\section*{Desorption from two coexisting adlayer phases}

\subsection*{Model, conventions and question}

A Pt(111) bottom electrode of an oxide capacitor has been dosed with H$_2$O vapour. The vapour is pumped off, and the electrode is held at $T=150\,\mathrm{K}$ without readsorption. The adlayer consists of two-dimensional islands in a dilute phase. It is treated as a lattice gas, and the numbers below are those of this model.

\begin{itemize}
\item Coverage $\theta$ counts molecules per site, with at most one molecule on a site. Rates $R$ are per site and unit time.
\item Each site has $z=6$ neighbours (assumed). A neighbouring pair has energy $-|w|$ with $|w|=12\,\mathrm{meV}$ (assumed). Interactions enter in the mean-field (Bragg--Williams) form.
\item An isolated molecule desorbs with rate constant $k_0=\nu e^{-E_0/k_BT}$, where $E_0=0.45\,\mathrm{eV}$ (assumed) and $\nu$ is 10 per picosecond (assumed, independent of $T$).
\item The sticking coefficient is the same on both phases and independent of coverage, until this premise is relaxed explicitly.
\item The reduced attraction is $g=z|w|/k_BT=5.57$.
\end{itemize}

The initial coverage is $\theta_0=0.3$. How long does it take to reach $\theta_f=0.001$?

\subsection*{Wrong attempt (its answer is false)}

Islands and dilute phase coexist at the start. Their common chemical potential is pinned, so the desorption rate does not depend on the area fraction of the islands. Its value, derived below, is
\begin{equation}
R_{\mathrm{co}}=\nu\exp\!\left[-\frac{E_0+z|w|/2}{k_BT}\right].
\label{eq:rco}
\end{equation}
One monolayer would take $1/R_{\mathrm{co}}=2130\,\mathrm{s}$. Integrate at this constant rate down to the target:
\begin{equation}
\frac{d\theta}{dt}=-R_{\mathrm{co}}
\quad\text{for}\quad \theta_f\le\theta\le\theta_0,
\qquad
t_{\mathrm{wrong}}=\frac{\theta_0-\theta_f}{R_{\mathrm{co}}}.
\label{eq:wrong}
\end{equation}
This gives $t_{\mathrm{wrong}}=638\,\mathrm{s}$, which is the wrong answer.

\subsection*{Symptom}

Divide the rate by the coverage to get the desorption rate per molecule. Under \eqref{eq:wrong} it is $R_{\mathrm{co}}/\theta$, which diverges as $\theta\to0$. At the target it has reached
\begin{equation}
\frac{R_{\mathrm{co}}}{\theta_f}=61.7\,k_0 .
\end{equation}
By definition, however, an isolated molecule leaves with rate constant $k_0$. The rate per molecule must tend to $k_0$ as $\theta\to0$.

\subsection*{Faulty line}

The fault is the range $\theta_f\le\theta\le\theta_0$ in \eqref{eq:wrong}. The pinning argument needs two phases. The range crosses the dilute boundary $\theta_g$ of the coexistence region, where the last island disappears. Below $\theta_g$ the chemical potential falls with coverage, and the rate falls with it.

\subsection*{Mended derivation}

\paragraph{1. Chemical potential.}
The mean-field free energy per site is
\begin{equation}
\frac{f}{k_BT}=-\frac{E_0}{k_BT}\theta-\frac g2\theta^2
+\theta\ln\theta+(1-\theta)\ln(1-\theta).
\label{eq:f}
\end{equation}
Internal partition functions are absorbed in $\nu$. Differentiation gives
\begin{equation}
\frac{\mu}{k_BT}=-\frac{E_0}{k_BT}-g\theta+\ln\frac{\theta}{1-\theta}.
\label{eq:mu}
\end{equation}

\paragraph{2. Rate from detailed balance.}
An adlayer at chemical potential $\mu$ is in equilibrium with an ideal-gas flux proportional to $e^{\mu/k_BT}$. At equilibrium the desorption rate equals the sticking coefficient times this flux. The same rate holds in vacuum if the adlayer stays internally equilibrated. Constant sticking and the limit $R\to k_0\theta$ at low coverage fix
\begin{equation}
R=k_0e^{(\mu+E_0)/k_BT}
=k_0\frac{\theta}{1-\theta}e^{-g\theta}
\label{eq:rate}
\end{equation}
for a uniform phase.

\paragraph{3. Coexistence.}
Set $\mu_{\mathrm{co}}=-E_0-z|w|/2$. Then
\begin{equation}
\frac{f-\mu_{\mathrm{co}}\theta}{k_BT}
=\frac g2\theta(1-\theta)+\theta\ln\theta+(1-\theta)\ln(1-\theta)
\end{equation}
is unchanged under $\theta\to1-\theta$. Its curvature at $\theta=1/2$ is $4-g$. For $g>4$ there are two equally deep minima, $\theta_g$ and $\theta_c=1-\theta_g$. They share the chemical potential $\mu_{\mathrm{co}}$ and satisfy
\begin{equation}
\ln\frac{\theta}{1-\theta}=g\left(\theta-\frac12\right),
\qquad \theta\ne\frac12 .
\label{eq:binodal}
\end{equation}
Here $\theta_g=0.0947$ and $\theta_c=0.905$. The run therefore starts inside the coexistence region and ends outside it.

Inserting $\mu_{\mathrm{co}}$ in \eqref{eq:rate} gives \eqref{eq:rco} for both phases. The order is zero for $\theta_g\le\theta\le\theta_c$, with activation energy $E_0+z|w|/2=0.486\,\mathrm{eV}$.

\paragraph{4. Does diffusion keep the dilute phase saturated?}
Take circular islands of radius $r$, each at the centre of a circular cell of fixed radius $R_c$. Let $n$ be the number of molecules per area in the dilute phase, and $n_{\mathrm{eq}}$ its coexistence value. Premises:
\begin{itemize}
\item exchange at the island edge is fast, and edge energy is neglected, so $n(r)=n_{\mathrm{eq}}$;
\item no net flux crosses the cell boundary, so $n'(R_c)=0$;
\item the profile is quasi-steady, with constant diffusivity $D$;
\item loss per area is linearised as $n/\tau$, with $\tau=\theta_g/R_{\mathrm{co}}$, which matches \eqref{eq:rate} at $n=0$ and $n=n_{\mathrm{eq}}$.
\end{itemize}
With $L=\sqrt{D\tau}$ and radial distance $\rho$,
\begin{equation}
n''+\frac{n'}{\rho}-\frac{n}{L^2}=0,
\end{equation}
\begin{equation}
n=n_{\mathrm{eq}}
\frac{K_0(\rho/L)I_1(R_c/L)+I_0(\rho/L)K_1(R_c/L)}
{K_0(r/L)I_1(R_c/L)+I_0(r/L)K_1(R_c/L)} .
\end{equation}
The outward flow $-2\pi rDn'(r)$ is the loss via the dilute phase:
\begin{equation}
\Gamma=\frac{2\pi rDn_{\mathrm{eq}}}{L}\,
\frac{K_1(r/L)I_1(R_c/L)-I_1(r/L)K_1(R_c/L)}
{K_0(r/L)I_1(R_c/L)+I_0(r/L)K_1(R_c/L)} .
\label{eq:gamma}
\end{equation}

Islands also lose molecules directly. Let $\sigma$ be the sticking coefficient on islands divided by that on the dilute phase, and $j=n_{\mathrm{eq}}/\tau$. Detailed balance gives a direct loss $\pi r^2\sigma j$, so
\begin{equation}
\Gamma_{\mathrm{tot}}=\pi r^2\sigma j+\Gamma .
\end{equation}

\paragraph{5. Long diffusion length: zero order.}
For $L\to\infty$ at fixed $r$ and $R_c$, the small-argument forms of the Bessel functions give $\Gamma\to\pi(R_c^2-r^2)j$. Hence
\begin{equation}
\Gamma_{\mathrm{tot}}\to\pi R_c^2j
\left[1-(1-\sigma)\frac{r^2}{R_c^2}\right].
\end{equation}
Equal sticking, $\sigma=1$, removes the dependence on $r$ and gives zero order.

For the electrode take $R_c=100\,\mathrm{nm}$ (assumed) and $D=1.0\,\mu\mathrm{m}^2/\mathrm{s}$ (assumed). Then $L=14.2\,\mu\mathrm{m}$. The ratio of \eqref{eq:gamma} to its long-$L$ limit is 1.000 at the initial island radius of 50.3 nm and 1.000 at $r=1\,\mathrm{nm}$. With $\sigma=1$, zero order therefore applies in this model while islands remain.

\paragraph{6. Short diffusion length: half order.}
For $L\ll r$ and $L\ll R_c-r$, the Bessel ratio in \eqref{eq:gamma} tends to one:
\begin{equation}
\Gamma\to2\pi rLj,
\qquad
\Gamma_{\mathrm{tot}}\to\pi r^2\sigma j+2\pi rLj .
\label{eq:short}
\end{equation}
The dilute phase then holds $\Gamma\tau=2\pi rLn_{\mathrm{eq}}$ molecules per cell. This is a vanishing fraction of the island content as $L/r\to0$, so $\theta\simeq\theta_cr^2/R_c^2$. The reaction order is
\begin{equation}
q=\frac{d\ln\Gamma_{\mathrm{tot}}}{d\ln\theta}
=\frac{\sigma r/L+1}{\sigma r/L+2}.
\label{eq:order}
\end{equation}
Half order follows when $\sigma\ll L/r$, that is, when direct desorption from the islands is suppressed. With $\sigma=0$,
\begin{equation}
R=\frac{2L}{R_c}R_{\mathrm{co}}
\left(\frac{\theta}{\theta_c}\right)^{1/2}.
\end{equation}
With $\sigma=1$ the order instead tends to one as $L/r\to0$.

In this regime the dilute phase is undersaturated away from the edges, and islands can survive at mean coverages below $\theta_g$. Using the mean coverage to locate the end of coexistence requires the long-$L$ limit of step 5.

\paragraph{7. Beyond the boundary.}
In the long-$L$ case with $\sigma=1$, coexistence ends at
\begin{equation}
t_g=\frac{\theta_0-\theta_g}{R_{\mathrm{co}}}=438\,\mathrm{s}.
\end{equation}
From then on a single uniform phase desorbs according to \eqref{eq:rate}:
\begin{equation}
\frac{d\theta}{dt}=-k_0\frac{\theta}{1-\theta}e^{-g\theta},
\qquad \theta<\theta_g .
\label{eq:tail}
\end{equation}
This joins the zero-order rate continuously at $\theta_g$ and becomes first order as $\theta\to0$. Separating variables gives
\begin{equation}
k_0(t-t_g)=\int_\theta^{\theta_g}\frac{1-y}{y}e^{gy}\,dy
=\mathrm{Ei}(g\theta_g)-\mathrm{Ei}(g\theta)
-\frac{e^{g\theta_g}-e^{g\theta}}{g}.
\label{eq:time}
\end{equation}
The rate per molecule now tends to $k_0$, and the symptom is gone.

\subsection*{Size of the error}

Setting $\theta=\theta_f$ in \eqref{eq:time} gives a dilute-phase stage of 662 s. The comparison is:

\begin{center}
\begin{tabular}{lrr}
 & Wrong & Mended \\
\hline
Time to reach $\theta_f$ (s) & 638 & 1100 \\
Coverage at $t_{\mathrm{wrong}}$ & 0.001 & 0.0293
\end{tabular}
\end{center}

The required time is 1.72 times the wrong one. Stopping at $t_{\mathrm{wrong}}$ leaves 29.3 times the target coverage on the model electrode. The two solutions agree up to $t_g$, so the whole error arises after the coexistence boundary has been crossed.

The wrong and mended times coincide for targets above $\theta_g$ and separate below it, where the wrong time levels off while the mended one keeps rising as the target is lowered. The figure shows the time to reach $\theta_f$ against $\theta_f$ on a logarithmic coverage axis, in the long-$L$ case with $\sigma=1$, for fixed $T=150\,\mathrm{K}$, $\theta_0=0.3$, $z=6$ and $|w|=12\,\mathrm{meV}$.

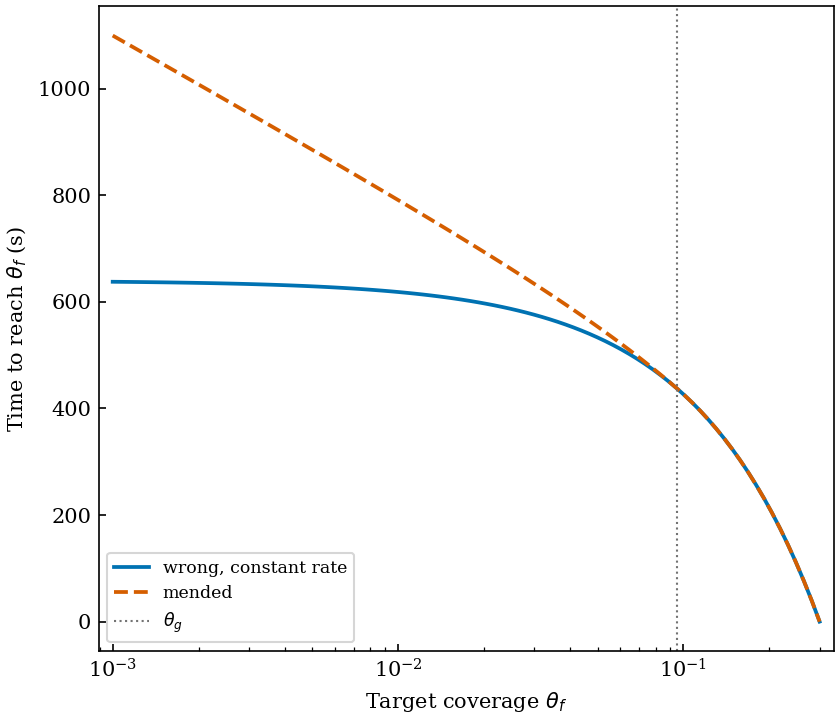

